# Bow depth below a clogged mask: which way it moves, and how far

A vertical ion that reflects specularly from a mask facet crosses the hole and lands on the opposite wall. The tilt of the facet and the width of the gap fix how far the ion falls on the way. This page derives the landing depth and uses it to predict how the bow responds when one condition changes.

## The question

A hole of diameter 80 nm lies below a clogged mask. The shoulder of the clogging deposit is a facet tilted by 10° from the vertical. Starting from this state, one condition is changed at a time:

1. The facet tilt becomes 12°, or 8°.
2. The hole diameter becomes 60 nm.
3. The deposit reaches further into the hole, with its lower edge at the same height.
4. The deposit reaches further into the hole by growing down along the plane of its facet.
5. The ions arrive tilted by 2° from the vertical.
6. The whole facet moves down towards the dielectric.
7. The ion energy doubles.

Does the bow move up or down in each case, and by how much?

## Model and conventions

The hole is a cylinder of diameter $D$ with vertical walls. The deposit forms a ring in the mask. Its upper side is the facet, a funnel that narrows downwards. The lower edge of the facet is called the lip.

| Symbol | Meaning | Starting value |
|---|---|---|
| $a$ | angle between facet and vertical | 10° |
| $D$ | hole diameter | 80 nm |
| $p$ | overhang: horizontal distance from the wall line to the lip | 10 nm, assumed |
| $H$ | height of the lip above the top of the dielectric | 100 nm, assumed |

The premises are these:

- Ions are point particles on straight paths, and there are no fields inside the hole.
- Reflection from the facet is specular, and $0<a<45^\circ$.
- The facet runs from the lip up to the wall line, so its horizontal width is $p$. Nothing of the mask stands above it.
- The underside of the deposit is flat and runs from the lip straight out to the wall.
- The hole floor lies below every landing point considered here.
- The wall is etched where reflected ions first land.

Vertical ions that miss the deposit run parallel to the wall and do not strike it. The first landings of reflected ions therefore mark out the bow. The **bow depth** $b$ is the depth of the lower edge of this landing band below the top of the dielectric. A positive change $\Delta b$ means a deeper bow.

## The result

### Direction after reflection

Take the cross-section through the hole axis, with $x$ pointing from the facet towards the opposite wall and $z$ pointing up. The facet normal that points into the hole is $\mathbf n=(\cos a,\ \sin a)$. A vertical ion has the direction $\mathbf v=(0,-1)$. Specular reflection gives

$$
\mathbf v'=\mathbf v-2(\mathbf v\cdot\mathbf n)\,\mathbf n=(\sin 2a,\ -\cos 2a).
$$

The ion leaves at $2a$ from the vertical. The normal lies in the plane of the cross-section, so the ion stays in that plane and crosses the hole along a diameter.

### Landing depth

While the ion crosses a horizontal gap $w$, it falls by $w\cos 2a/\sin 2a$. An ion reflected at the lip has the gap $w=D-p$ in front of it. It lands below the lip by

$$
L=\frac{D-p}{\tan 2a}.
$$

### Why the lip ray marks the lower edge

An ion that hits the facet a horizontal distance $s$ outside the lip has the larger gap $w+s$ to cross. It also starts higher, by $s/\tan a$. Its landing depth below the lip is

$$
\frac{w+s}{\tan 2a}-\frac{s}{\tan a}=L-\frac{s}{\sin 2a},
$$

because $\cot a-\cot 2a=1/\sin 2a$. The depth falls as $s$ grows, so the lip ray lands deepest. Subtracting the height of the lip gives the bow depth:

$$
b=\frac{D-p}{\tan 2a}-H .
$$

The ray from the upper edge of the facet, $s=p$, must also clear the opposite lip. On its way down to lip height it travels $s\tan 2a/\tan a$ sideways, and it has $s+D-2p$ available. The condition reduces to $s<(D-2p)\cos 2a$. Here the right-hand side is 56.4 nm and $s=p$ is 10 nm, so the whole facet contributes.

### Starting state

The gap is 70 nm and the lip ray lands 192 nm below the lip. The bow depth is $b=$ 92.3 nm. The upper edge of the landing band lies 63.1 nm below the top of the dielectric.

## Prediction by reasoning

Try each case yourself before reading the answer. Two questions settle most of them: does the ion leave at a different angle, and does it have a different gap to cross?

**1. Facet tilt.** Let the facet pivot about its lip, so that $p$ and $H$ stay fixed. A larger tilt sends the ion across the hole at a larger angle to the vertical. It reaches the wall sooner and the bow moves up. A smaller tilt moves it down. The slope gives the size:

$$
\frac{\partial b}{\partial a}=-\frac{2(D-p)}{\sin^2 2a}\quad\text{per radian}.
$$

For a change of 2° this predicts a shift of about 41.8 nm. The second derivative, $8(D-p)\cos 2a/\sin^3 2a$, is positive. The curve of $b$ against $a$ therefore lies above its tangent. The upward shift must be smaller than the estimate, and the downward shift must be larger.

**2. Hole diameter.** The direction of the ion stays the same and the gap shrinks, so the bow moves up. Each nanometre of gap is worth $\cot 2a=$ 2.75 nm of depth. Taking 20 nm from the diameter takes the same length from the gap.

**3. More overhang, lip at the same height.** The lip is now closer to the opposite wall. The gap shrinks and the bow moves up, again by $\cot 2a$ for each nanometre.

**4. More overhang, facet in the same plane.** The gap shrinks as in case 3, but the lip also moves down. For an added overhang $q$ the lip descends by $q/\tan a$, and the fall of the ion shortens by $q/\tan 2a$. The first length is larger, since $\tan a<\tan 2a$. The bow moves down by

$$
\Delta b=\frac{q}{\tan a}-\frac{q}{\tan 2a}=\frac{q}{\sin 2a}.
$$

Cases 3 and 4 have the same final overhang and opposite signs. "More clogging" does not fix the sign of the response until you say what happens to the height of the lip.

**5. Tilted ions.** Let the ions be tilted by $\delta$ in the plane of the cross-section. Count $\delta$ as positive when the ion moves towards the facet that it strikes, so that $\mathbf v=(-\sin\delta,-\cos\delta)$. The reflection formula then gives

$$
\mathbf v'=(\sin(2a+\delta),\ -\cos(2a+\delta)),\qquad b=\frac{D-p}{\tan(2a+\delta)}-H .
$$

For $|\delta|<a$ the incoming ion can reach the lip from above, and the lip ray still lands deepest. One tilted beam strikes the two sides of the funnel with opposite signs of $\delta$. The bow moves up on one wall and down on the other. A facet tilt enters the outgoing angle twice and an ion tilt enters it once, so the slope is half that of case 1. The estimate is 20.9 nm on each wall.

**6. Facet moved down.** The ion starts lower and then follows the same path. The bow moves down by the displacement of the facet.

**7. Ion energy.** An ion leaving the facet with speed $u$ needs the time $w/(u\sin 2a)$ to cross the gap. It falls by $u\cos 2a$ times this time, and $u$ cancels. The bow stays where it is. The same cancellation covers an ion that loses part of its speed at the facet but keeps the specular direction.

## Prediction by calculation

Each row inserts the changed condition into the full formula for $b$. All other quantities keep their starting values, except that in case 4 the height of the lip follows from the fixed plane of the facet.

| Case | Change | $b$ (nm) | $\Delta b$ (nm) | Bow moves |
|---|---|---|---|---|
| Start | none | 92.3 | 0 | – |
| 1, larger tilt | $a$: 10° to 12° | 57.2 | −35.1 | up |
| 1, smaller tilt | $a$: 10° to 8° | 144 | 51.8 | down |
| 2 | $D$: 80 nm to 60 nm | 37.4 | −54.9 | up |
| 3 | $p$: 10 nm to 20 nm, fixed lip height | 64.8 | −27.5 | up |
| 4 | $p$: 10 nm to 20 nm, fixed facet plane | 122 | 29.2 | down |
| 5, towards the facet | $\delta=+$2° | 73.3 | −19.1 | up |
| 5, away from the facet | $\delta=-$2° | 115 | 23.1 | down |
| 6 | $H$: 100 nm to 70 nm | 122 | 30 | down |
| 7 | energy doubled | 92.3 | 0 | – |

These depths belong to the model, since they rest on the assumed overhang and lip height.

### Comparing the two predictions

**Case 1.** The two shifts lie on either side of the tangent estimate of 41.8 nm, in the order that the curvature requires.

**Case 2.** It is tempting to scale the bow depth with the diameter. That would give 69.2 nm, whereas the formula gives 37.4 nm. The overhang and the lip height did not shrink with the hole, so a fixed length is subtracted from a smaller one. Proportional scaling holds when $D$, $p$ and $H$ all change by the same factor at fixed $a$.

**Case 4.** The lip descends by 56.7 nm, to a height of 43.3 nm above the dielectric. The fall from lip to landing point shortens by 27.5 nm. The difference is the downward shift in the table. The ray from the upper edge of the facet has not changed, so the landing band keeps its upper edge and extends downwards.

**Case 5.** The bows on the two walls now differ in depth by 42.2 nm. A tilt of the ions therefore appears in the cross-section as an asymmetry. A change of facet tilt that is equal on both sides moves both bows together.

## Which condition has the most leverage?

To compare an angle with a length, ask for the percentage change of $b$ per percent change of each parameter. Differentiating the formula for $b$ gives these ratios:

| Parameter | Ratio | Value at the starting state |
|---|---|---|
| $D$ | $\dfrac{D}{b\tan 2a}$ | 2.38 |
| $a$ | $-\dfrac{L}{b}\,\dfrac{4a}{\sin 4a}$, with $a$ in radians | −2.26 |
| $H$ | $-\dfrac{H}{b}$ | −1.08 |
| $p$ | $-\dfrac{p}{b\tan 2a}$ | −0.298 |

At this starting state the diameter has the largest ratio in magnitude, followed by the facet tilt, the lip height and the overhang.  The row for $p$ refers to case 3, where the lip keeps its height.

All four ratios carry the factor $1/b$. When the lip ray lands close below the top of the dielectric, $b$ is a small difference between $L$ and $H$. A given percentage change of a parameter then makes a large percentage change of $b$.

## Turning the question round

Suppose the hole has been narrowed to 60 nm and you want the bow back at its original depth. The overhang and lip height stay fixed. Which facet tilt does this?

**Reasoning.** The narrower gap moved the bow up. The facet must move it down again, so it has to stand closer to the vertical.

**Calculation.** With $H$ fixed, restoring $b$ means restoring $L$. For the new diameter $D'$ and the new tilt $a'$,

$$
\tan 2a'=\frac{D'-p}{L}=\frac{D'-p}{D-p}\,\tan 2a .
$$

This gives $a'=$ 7.29°, compared with 10° at the start. A change of 2.71° in the facet tilt thus offsets a change of 20 nm in the hole diameter.

How far must the facet tilt change to bring the bow in the narrowed hole back to its original depth? The curves show $b$ against $a$ for hole diameters of 80 nm and 60 nm, with the overhang fixed at 10 nm and the lip height at 100 nm. The curve for the narrower hole lies lower, and it meets the original depth at the smaller tilt $a'=$ 7.29°.

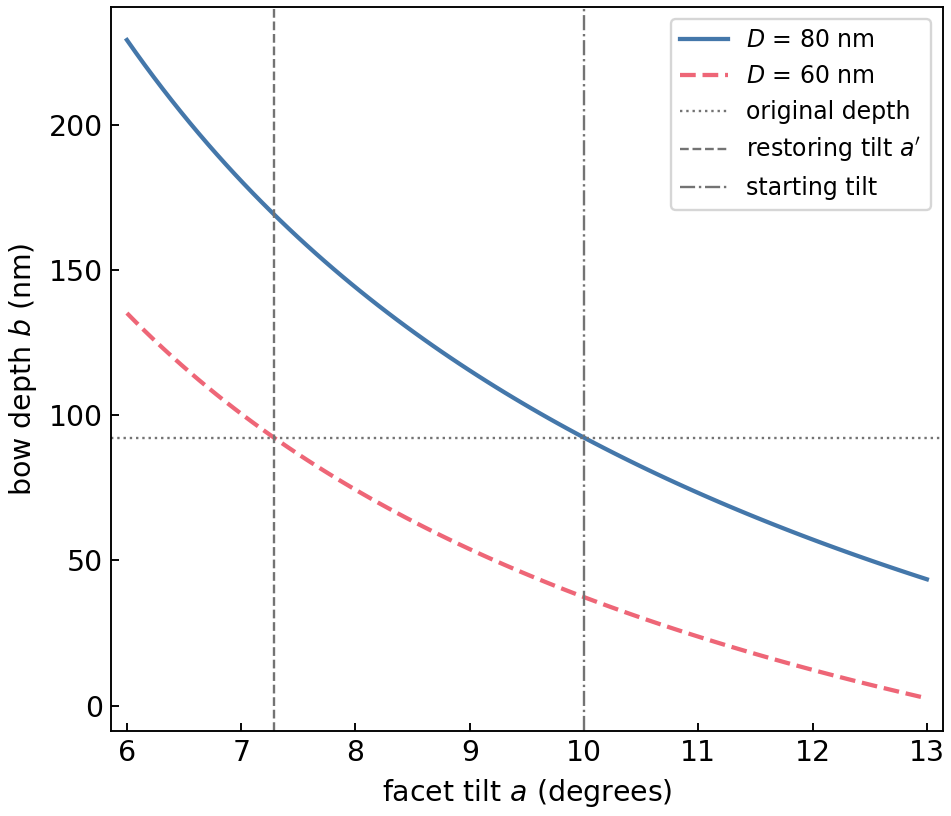

